# Mean voltage of a collisionless rf sheath

## Problem

An argon etch reactor drives a sinusoidal rf current through the sheath at a flat electrode.

| Quantity | Value |
|---|---|
| Sheath parameter $H$ (defined below) | 10 |
| Electron temperature $kT_e$ | 3 eV |
| Drive frequency $f=\omega/2\pi$ | 13.56 MHz |
| Ion density at the sheath edge $n_0$ (assumed) | 10¹⁶ m$^{-3}$ |

With $J_1$ the peak rf current density,

$$H=\frac{J_1^2}{\pi\varepsilon_0\,kT_e\,n_0\,\omega^2}.$$

Find

1. the mean sheath voltage $\bar V$ as a function of $H$, and its value;
2. the current density $J_1$ and the maximum sheath thickness $s_m$;
3. the energy of a singly charged ion at the electrode;
4. the power law for $H\gg1$, and the factor by which $\bar V$ grows when $J_1$ doubles at fixed $n_0$, $T_e$ and $\omega$.

## Premises and conventions

- $x$ runs from the plasma–sheath boundary ($x=0$) to the electrode ($x=s_m$). SI units; $e>0$.
- Ions are cold, singly charged and collisionless, and follow the time-averaged field. They enter at $x=0$ with the Bohm speed $u_B=\sqrt{kT_e/M}$, where $M$ is the ion mass. No ions are created in the sheath.
- Electrons have a sharp edge at $s(t)$. For $x<s(t)$ the plasma is neutral and $E=0$; for $x>s(t)$ there are no electrons.
- The rf current density along $+x$ is $-J_1\sin\omega t$. In the electron-free region it is carried by displacement current; the ion current is left out of this balance.
- The edge is at $x=0$ when $\omega t=0$ and touches the electrode when $\omega t=\pi$.
- The mean potential $\bar\Phi$ is zero at $x=0$, and $\bar V=-\bar\Phi(s_m)$ is positive when the plasma is above the electrode.

## Solution

### 1. Mean voltage

**Edge motion.** The electron current at the edge equals the rf current:

$$e\,n(s)\frac{ds}{dt}=J_1\sin\omega t .$$

Let $\phi$, between 0 and $\pi$, be the phase at which the advancing edge passes $x$. Then

$$\frac{dx}{d\phi}=\frac{J_1}{e\omega\,n(x)}\sin\phi .$$

**Field.** Gauss's law from $s(t)$ to $x$ gives, for $|\omega t|<\phi$,

$$E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x}n\,dx'=\frac{J_1}{\varepsilon_0\omega}(\cos\omega t-\cos\phi).$$

For the rest of the cycle the point $x$ lies in neutral plasma and $E=0$. The average over a full cycle is

$$\bar E=\frac{J_1}{\varepsilon_0\omega}\,\frac1{2\pi}\int_{-\phi}^{\phi}(\cos\theta-\cos\phi)\,d\theta=\frac{J_1}{\pi\varepsilon_0\omega}(\sin\phi-\phi\cos\phi).$$

**Ions.** Flux and energy conservation read

$$nu=n_0u_B,\qquad \tfrac12Mu^2+e\bar\Phi=\tfrac12Mu_B^2 .$$

Define $w=n_0/n=u/u_B$. With $Mu_B^2=kT_e$,

$$w^2=1-\frac{2e\bar\Phi}{kT_e}.$$

**Closing the system.** From $d\bar\Phi/dx=-\bar E$,

$$\frac{d\bar\Phi}{d\phi}=-\bar E\,\frac{dx}{d\phi}=-\frac{J_1^2}{\pi\varepsilon_0\,e\,n_0\omega^2}\,w\,(\sin\phi-\phi\cos\phi)\sin\phi .$$

Differentiating $w^2$ gives $w\,dw/d\phi=-(e/kT_e)\,d\bar\Phi/d\phi$. The factor $w$ cancels:

$$\frac{dw}{d\phi}=H(\sin\phi-\phi\cos\phi)\sin\phi,\qquad w(0)=1 .$$

Integration yields

$$w(\phi)=1+H\left(\frac{\phi}{2}+\frac{\phi\cos2\phi}{4}-\frac{3\sin2\phi}{8}\right).$$

At the electrode $\phi=\pi$, so $w(\pi)=1+3\pi H/4$. Since $\bar V=(kT_e/2e)\,[w(\pi)^2-1]$,

$$\boxed{\bar V=\frac{kT_e}{e}\left(\frac{3\pi}{4}H+\frac{9\pi^2}{32}H^2\right)}$$

**Value.** Here $kT_e/e=$ 3 V.

- Linear term: 3 V × 23.6 = 70.7 V.
- Quadratic term: 3 V × 278 = 833 V.
- Sum: $\bar V=$ **903 V**.

The density and frequency enter this value through $H$ alone.

### 2. Current density and thickness

Solve the definition of $H$ for the current:

$$J_1=\omega\sqrt{\pi\varepsilon_0\,kT_e\,n_0H}.$$

Inputs in SI units:

- $\omega=2\pi f=$ 8.52 × 10⁷ s$^{-1}$
- $kT_e=$ 4.81 × 10⁻¹⁹ J
- $\varepsilon_0=$ 8.854 × 10⁻¹² F/m

The root has the unit $\sqrt{(\mathrm{F/m})\,\mathrm{J}\,\mathrm{m^{-3}}}=\mathrm{C/m^2}$, because $\mathrm{F\,J}=\mathrm{C^2}$. Its value is 1.16 × 10⁻⁶ C/m$^2$. Multiplication by $\omega$ gives

$J_1=$ **98.5 A/m$^2$**.

For the thickness, set $s_0=J_1/(e\omega n_0)$ and integrate $dx/d\phi=s_0\,w\sin\phi$ by parts:

$$\frac{s_m}{s_0}=w(\pi)+1+\int_0^\pi\cos\phi\,\frac{dw}{d\phi}\,d\phi .$$

The remaining integral is

$$H\int_0^\pi(\sin^2\phi\cos\phi-\phi\sin\phi\cos^2\phi)\,d\phi=-\frac{\pi H}{3}.$$

Hence

$$s_m=s_0\left(2+\frac{5\pi}{12}H\right).$$

With $s_0=$ 0.722 mm, the maximum thickness is $s_m=$ **10.9 mm**. Both $J_1$ and $s_m$ rest on the assumed $n_0$.

### 3. Ion energy at the electrode

The ion enters with $\tfrac12Mu_B^2=\tfrac12kT_e$ and gains $e\bar V$:

$$\mathcal E_i=\tfrac12kT_e+e\bar V=\tfrac12kT_e\left(1+\frac{3\pi H}{4}\right)^2 .$$

In numbers, 1.50 eV + 903 eV = **905 eV**.

### 4. Fourth-power law

Insert the definition of $H$ into $\bar V$:

$$\bar V=\frac{3J_1^2}{4e\varepsilon_0n_0\omega^2}+\frac{9J_1^4}{32\,e\,\varepsilon_0^2\,kT_e\,n_0^2\,\omega^4}.$$

The ratio of the first term to the second is $q=8/(3\pi H)$, which tends to zero as $H$ grows. For $H\gg1$, therefore,

$$\bar V\simeq\frac{9}{32}\,\frac{J_1^4}{e\,\varepsilon_0^2\,kT_e\,n_0^2\,\omega^4}\;\propto\;\frac{J_1^4}{\omega^4n_0^2T_e}.$$

At $H=$ 10 the ratio is $q=$ 0.0849. The fourth-power term alone gives 833 V, against 903 V for the full formula.

The approach to the fourth-power law is plotted as $\bar V$ against $H$ at $kT_e=$ 3 eV, together with the two terms of the formula. The terms are equal at $q=1$, that is, at $H=8/(3\pi)=$ 0.849. Far below this value the full voltage follows the linear term, and far above it the quadratic term.

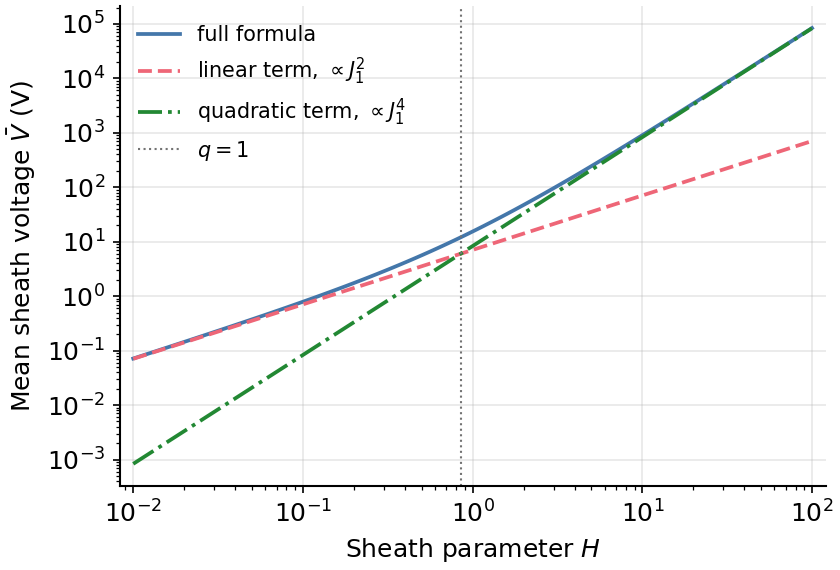

**Local exponent.** At fixed $n_0$, $T_e$ and $\omega$, $H\propto J_1^2$, so

$$\frac{d\ln\bar V}{d\ln J_1}=2\,\frac{d\ln\bar V}{d\ln H}=2+\frac{6\pi H}{8+3\pi H}.$$

This rises from 2 for $H\to0$ to 4 for $H\to\infty$. At the stated $H$ it is 3.84.

**Doubling the current.** $H$ becomes $4H$. The linear term grows by 4 and the quadratic term by 16:

$$\frac{\bar V(2J_1)}{\bar V(J_1)}=\frac{16+4q}{1+q}.$$

The factor is **15.1**, below the 16 of the pure fourth-power law. The mean voltage rises from 903 V to 1.36 × 10⁴ V.